# Gram-matrix reduction of the TCC eigenproblem

**Premises.** Imaging is scalar, monochromatic and shift invariant. The mask is thin, so its transmission does not depend on the angle of illumination. Positions $\mathbf r=(x,y)$ are referred to the wafer and measured in units of $\lambda/\mathrm{NA}$, with $\lambda$ the wavelength and NA the numerical aperture. Spatial frequencies are in units of $\mathrm{NA}/\lambda$.

- The mask transmission is $t(\mathbf r)=\int M(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f$.
- The pupil function $P(\mathbf f)$ is bounded, may be complex, and vanishes for $|\mathbf f|>1$.
- The source consists of $N$ mutually incoherent points $\mathbf s_j$ with weights $w_j>0$, $\sum_j w_j=1$. Point $j$ sends the plane wave $e^{2\pi i\mathbf s_j\cdot\mathbf r}$ onto the mask.
- The inner product is $\langle u,v\rangle=\int u^*v\,d^2f$, and $\|u\|^2=\langle u,u\rangle$.

## Problem 1. From the source sum to the TCC

Write the image intensity as a quadratic form in $M$. Identify its kernel, the transmission cross coefficient (TCC).

**Solution.** Point $j$ shifts the mask spectrum to $M(\mathbf f-\mathbf s_j)$. Multiply by $P$, transform back and shift the integration variable. Apart from the phase factor $e^{2\pi i\mathbf s_j\cdot\mathbf r}$, the image field is

$$E_j(\mathbf r)=\int P(\mathbf f+\mathbf s_j)\,M(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f .$$

Mutually incoherent points add in intensity:

$$I(\mathbf r)=\sum_j w_j|E_j|^2=\iint T(\mathbf f,\mathbf g)\,M(\mathbf f)M^*(\mathbf g)\,e^{2\pi i(\mathbf f-\mathbf g)\cdot\mathbf r}\,d^2f\,d^2g ,$$

$$T(\mathbf f,\mathbf g)=\sum_j u_j(\mathbf f)\,u_j^*(\mathbf g),\qquad u_j(\mathbf f)=\sqrt{w_j}\,P(\mathbf f+\mathbf s_j). \tag{1}$$

## Problem 2. Rank and reduction

Show that the operator $(T\phi)(\mathbf f)=\int T(\mathbf f,\mathbf g)\phi(\mathbf g)\,d^2g$ has rank at most $N$. Find an $N\times N$ matrix with the same nonzero eigenvalues.

**Solution.** Let $U$ map a column $v\in\mathbb C^N$ to the function $Uv=\sum_j v_ju_j$. Its adjoint has components $(U^\dagger\phi)_j=\langle u_j,\phi\rangle$. By (1),

$$T\phi=\sum_j u_j\langle u_j,\phi\rangle=UU^\dagger\phi .$$

The range of $T$ lies in the span of the $N$ functions $u_j$, so $\operatorname{rank}T\le N$.

Reverse the factors to get the Gram matrix

$$G=U^\dagger U,\qquad G_{ij}=\langle u_i,u_j\rangle .$$

It is Hermitian. Since $v^\dagger Gv=\|Uv\|^2$, its eigenvalues are nonnegative. For $\mu>0$:

- If $Gv=\mu v$, then $T(Uv)=UGv=\mu\,Uv$.
- If $T\phi=\mu\phi$, then $G(U^\dagger\phi)=U^\dagger T\phi=\mu\,U^\dagger\phi$.

On these two eigenspaces $U$ and $U^\dagger/\mu$ are inverse to each other. Hence **$T$ and $G$ have the same nonzero eigenvalues, with the same multiplicities.** Also $Gv=0$ is equivalent to $Uv=0$, so the rank equals the number of linearly independent shifted pupils.

## Problem 3. Matrix elements and sum rule

Express $G$ through the pupil autocorrelation

$$A(\mathbf d)=\int P^*(\mathbf f+\mathbf d)\,P(\mathbf f)\,d^2f ,$$

and find the sum of the eigenvalues.

**Solution.** In $\langle u_i,u_j\rangle=\sqrt{w_iw_j}\int P^*(\mathbf f+\mathbf s_i)P(\mathbf f+\mathbf s_j)\,d^2f$, take $\mathbf f+\mathbf s_j$ as the new variable:

$$\boxed{G_{ij}=\sqrt{w_iw_j}\;A(\mathbf s_i-\mathbf s_j)} \tag{2}$$

A shift of variable also gives $A(-\mathbf d)=A^*(\mathbf d)$. The trace is

$$\sum_k\mu_k=\sum_j w_jA(\mathbf 0)=A(\mathbf 0)=\int|P|^2\,d^2f . \tag{3}$$

The sum is independent of the source and of the pupil phase. Because (2) contains differences of source positions, translating the whole source leaves every eigenvalue unchanged.

## Problem 4. Coherent kernels and truncation

Write the image as a sum of coherent images built from the eigenvectors of $G$. For $\|M\|<\infty$, bound the error made by keeping the $K<N$ largest eigenvalues.

**Solution.** Choose orthonormal eigenvectors $v^{(k)}$ with $\mu_1\ge\dots\ge\mu_N$. Define the kernels $\psi_k=Uv^{(k)}$. Then

$$\langle\psi_k,\psi_l\rangle=v^{(k)\dagger}Gv^{(l)}=\mu_k\delta_{kl},$$

so for $\mu_k>0$ the functions $\phi_k=\psi_k/\sqrt{\mu_k}$ are orthonormal eigenfunctions of $T$. Kernel $k$ produces the amplitude

$$B_k(\mathbf r)=\int\psi_kM\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f=\sum_j v^{(k)}_j\sqrt{w_j}\,E_j(\mathbf r). \tag{4}$$

Completeness, $\sum_k v_i^{(k)}v_j^{(k)*}=\delta_{ij}$, gives

$$I=\sum_{k=1}^N|B_k|^2 . \tag{5}$$

This step needs finite fields $E_j$ and no condition on $\|M\|$, so it also covers periodic masks.

Let $I_K$ be the sum of the first $K$ terms. For $\mu_k>0$, $|B_k|^2=\mu_k|\langle M^*e^{-2\pi i\mathbf f\cdot\mathbf r},\phi_k\rangle|^2$; terms with $\mu_k=0$ vanish. Each dropped eigenvalue is at most $\mu_{K+1}$, so Bessel's inequality yields

$$0\le I-I_K\le\mu_{K+1}\|M\|^2 . \tag{6}$$

## Problem 5. Two source points

Find the eigenvalues for $N=2$. For equal weights, find the kernels too.

**Solution.** Put $A_0=A(\mathbf 0)$ and $A(\mathbf s_1-\mathbf s_2)=\rho e^{i\chi}$ with $\rho\ge0$. By (2),

$$G=\begin{pmatrix}w_1A_0&\sqrt{w_1w_2}\,\rho e^{i\chi}\\ \sqrt{w_1w_2}\,\rho e^{-i\chi}&w_2A_0\end{pmatrix}.$$

The trace is $A_0$ and the determinant is $w_1w_2(A_0^2-\rho^2)$. With $1-4w_1w_2=(w_1-w_2)^2$,

$$\mu_\pm=\frac{A_0}{2}\pm\sqrt{\frac{(w_1-w_2)^2A_0^2}{4}+w_1w_2\rho^2}.$$

For $w_1=w_2=1/2$,

$$\boxed{\mu_\pm=\tfrac12A(\mathbf 0)\pm\tfrac12|A(\mathbf s_1-\mathbf s_2)|} \tag{7}$$

The eigenvectors are $(1,\pm e^{-i\chi})/\sqrt2$, so

$$\psi_\pm(\mathbf f)=\tfrac12\left[P(\mathbf f+\mathbf s_1)\pm e^{-i\chi}P(\mathbf f+\mathbf s_2)\right].$$

Coincident points have $\rho=A_0$ and give rank one. Disjoint shifted pupils have $\rho=0$ and give the eigenvalues $w_1A_0$ and $w_2A_0$, equal for equal weights.

## Problem 6. The clear circular pupil

From here on, take $P=1$ on the unit disc: in focus and free of aberrations. Find $A$.

**Solution.** $A$ is the overlap area of two unit discs whose centres are $d=|\mathbf d|$ apart. For $d\le2$ the overlap consists of two circular segments, each cut off at distance $d/2$ from its centre:

$$A(d)=4\int_{d/2}^{1}\sqrt{1-\tau^2}\,d\tau=2\arccos\frac d2-d\sqrt{1-\frac{d^2}{4}} . \tag{8}$$

For $d\ge2$, $A=0$. The derivative is $A'(d)=-2\sqrt{1-d^2/4}$, so $A$ falls strictly from $A_0=\pi$ to zero on $0\le d\le2$.

## Problem 7. The quadrupole by symmetry

Four points of weight $1/4$ lie on the diagonals at radius $\sigma$, with $0<\sigma<1$:

$$\mathbf s_j=a(\xi_j,\eta_j),\qquad a=\sigma/\sqrt2,$$

$$\xi=(1,-1,-1,1),\qquad\eta=(1,1,-1,-1).$$

Find the eigenvalues, and the kernels in frequency and in position.

**Solution.** Neighbours are $\sqrt2\,\sigma$ apart and opposite points $2\sigma$. Put $A_1=A(\sqrt2\,\sigma)$ and $A_2=A(2\sigma)$. Then

$$G=\frac14\begin{pmatrix}A_0&A_1&A_2&A_1\\A_1&A_0&A_1&A_2\\A_2&A_1&A_0&A_1\\A_1&A_2&A_1&A_0\end{pmatrix}=\frac14\left[A_0\mathbb 1+A_1(X+Y)+A_2XY\right].$$

Here $X$ and $Y$ permute the points as the mirrors $x\to-x$ and $y\to-y$ do. They commute and square to the identity. Their common orthonormal eigenvectors, labelled by the parities $m,n\in\{0,1\}$, are

$$v_j^{(mn)}=\tfrac12\,\xi_j^m\eta_j^n ,$$

with eigenvalue $(-1)^m$ under $X$ and $(-1)^n$ under $Y$. Inserting these signs gives

$$\boxed{\begin{aligned}\mu_{00}&=\tfrac14(A_0+2A_1+A_2),\\ \mu_{10}=\mu_{01}&=\tfrac14(A_0-A_2),\\ \mu_{11}&=\tfrac14(A_0-2A_1+A_2).\end{aligned}} \tag{9}$$

They add up to $A_0$, as (3) requires. By Problem 6, $A_1>A_2>0$, so the gaps $\mu_{00}-\mu_{10}=(A_1+A_2)/2$ and $\mu_{10}-\mu_{11}=(A_1-A_2)/2$ are positive.

Near its outermost point each shifted disc has a region that the other three do not cover. The four shifted pupils are therefore independent: the rank is four and $\mu_{11}>0$.

The kernels are

$$\psi_{mn}(\mathbf f)=\tfrac14\sum_j\xi_j^m\eta_j^n\,P(\mathbf f+\mathbf s_j).$$

The inverse Fourier transform of $P(\mathbf f+\mathbf s_j)$ is $h(r)\,e^{-2\pi i\mathbf s_j\cdot\mathbf r}$, where $r=|\mathbf r|$ and, with the Bessel functions $J_0$ and $J_1$,

$$h(r)=2\pi\int_0^1J_0(2\pi fr)\,f\,df=\frac{J_1(2\pi r)}{r}.$$

The sum over the four sign pairs factorises:

$$\tilde\psi_{mn}(\mathbf r)=h(r)\,C_m(x)\,C_n(y),$$

$$C_0(x)=\cos2\pi ax,\qquad C_1(x)=-i\sin2\pi ax .$$

## Problem 8. A KrF quadrupole

Take $\lambda$ = 248 nm, NA = 0.7 and the source of Problem 7 with $\sigma$ = 0.8.

(a) Evaluate the TCC spectrum. Compare it with that of a dipole made of two opposite points.

(b) Image a binary grating of equal clear and opaque stripes, periodic in $x$ with frequency $\nu=2a$. Find which kernels contribute.

(c) Set the intensity threshold so that the bright stripe is half a pitch wide. Find the width that the leading kernel alone gives at this threshold.

**Solution.** (a) The unit of length is $\lambda/\mathrm{NA}$ = 354 nm. The separations are $\sqrt2\,\sigma$ = 1.131 and $2\sigma$ = 1.6. Equation (8) gives $A_1$ = 1.0061 and $A_2$ = 0.3270. From (9):

| Parity $mn$ | Signs on points 1 to 4 | $\mu_{mn}$ | Share of the trace $\pi$ |
|---|---|---|---|
| 00 | $+\,+\,+\,+$ | 1.3702 | 43.6 % |
| 10 | $+\,-\,-\,+$ | 0.7036 | 22.4 % |
| 01 | $+\,+\,-\,-$ | 0.7036 | 22.4 % |
| 11 | $+\,-\,+\,-$ | 0.3641 | 11.6 % |

All other eigenvalues of $T$ are zero. The three largest hold 88.4 % of the trace. By (6), keeping these three leaves an intensity error of at most 0.3641 times $\|M\|^2$.

The share of the trace $\mu_{mn}/\pi$ given by (9) is plotted against the source radius $\sigma$ for the clear pupil and equal weights, with $\sigma$ = 0.8 marked. As $\sigma\to0$ the four shifted pupils coincide and the kernel 00 takes the whole trace. As they move apart, $\mu_{00}$ falls and the other eigenvalues rise without crossing it, so the three largest hold less of the trace and the error bound $\mu_{11}\|M\|^2$ grows.

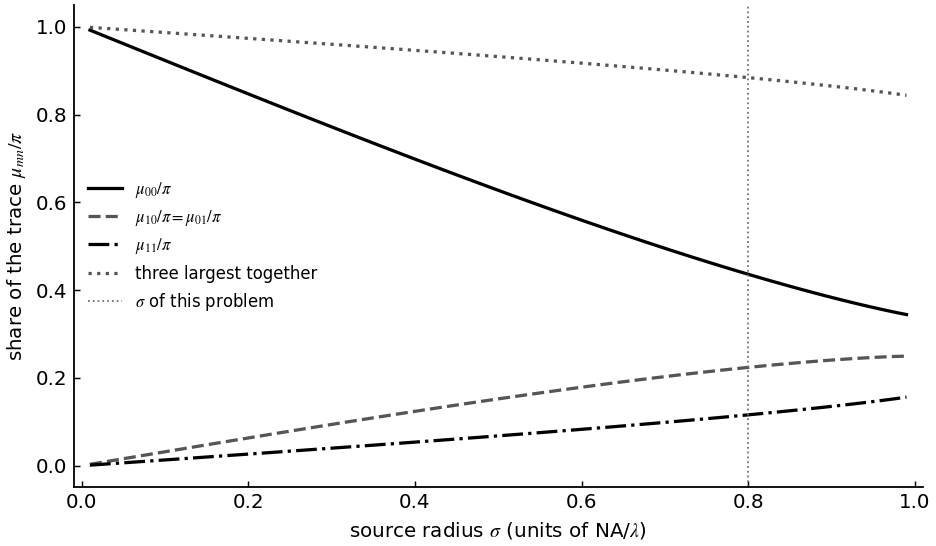

For the dipole with weights $1/2$, (7) gives $\mu_\pm=(\pi\pm A_2)/2$, that is 1.7343 and 1.4073.

(b) The pitch is $\Lambda=\lambda/(2a\,\mathrm{NA})$ = 313.1 nm. Centre a clear stripe on $x=0$ and put $\theta=2\pi\nu x$. The Fourier coefficients are $c_0=1/2$ and $c_q=\sin(\pi q/2)/(\pi q)$, so $c_{\pm1}=1/\pi$.

Order $q$ from point $j$ meets the pupil at $a(\xi_j+2q,\eta_j)$. For $q=0$ and $q=-\xi_j$ its squared radius is $2a^2=\sigma^2<1$. For every other order it is at least $10a^2=5\sigma^2$ = 3.2, which exceeds 1. Two orders pass:

$$E_j=c_0+c_1e^{-i\xi_j\theta}.$$

Equation (4) becomes $B_{mn}=\frac14\sum_j\xi_j^m\eta_j^nE_j$. The fields do not depend on $\eta_j$, so

$$B_{00}=c_0+c_1\cos\theta,\qquad B_{10}=-ic_1\sin\theta,\qquad B_{01}=B_{11}=0 .$$

By (5),

$$I=(c_0+c_1\cos\theta)^2+c_1^2\sin^2\theta=c_0^2+c_1^2+2c_0c_1\cos\theta .$$

Two kernels holding 66.0 % of the trace thus give the whole image of this grating. Its contrast is

$$\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{2c_0c_1}{c_0^2+c_1^2},$$

which equals 0.906. Turning the grating by a right angle exchanges the kernels 10 and 01, so the three leading kernels reproduce both orientations.

(c) A bright stripe of width $\Lambda/2$ has its edges at $\theta=\pm\pi/2$. The threshold is therefore $I_t=c_0^2+c_1^2$ = 0.351.

The leading kernel gives $I_1=(c_0+c_1\cos\theta)^2$. Since $c_0>c_1$, its extremes are $(c_0\pm c_1)^2$, the same as those of $I$. The dropped term $c_1^2\sin^2\theta$ vanishes at these extremes and peaks at the stripe edges. Setting $I_1=I_t$ gives the width

$$W_1=\frac{\Lambda}{\pi}\arccos\frac{\sqrt{c_0^2+c_1^2}-c_0}{c_1}.$$

So $W_1$ = 127.1 nm, against $\Lambda/2$ = 156.6 nm. The leading kernel reproduces the contrast but makes the bright stripe 29.5 nm too narrow. Adding the kernel 10 removes this error.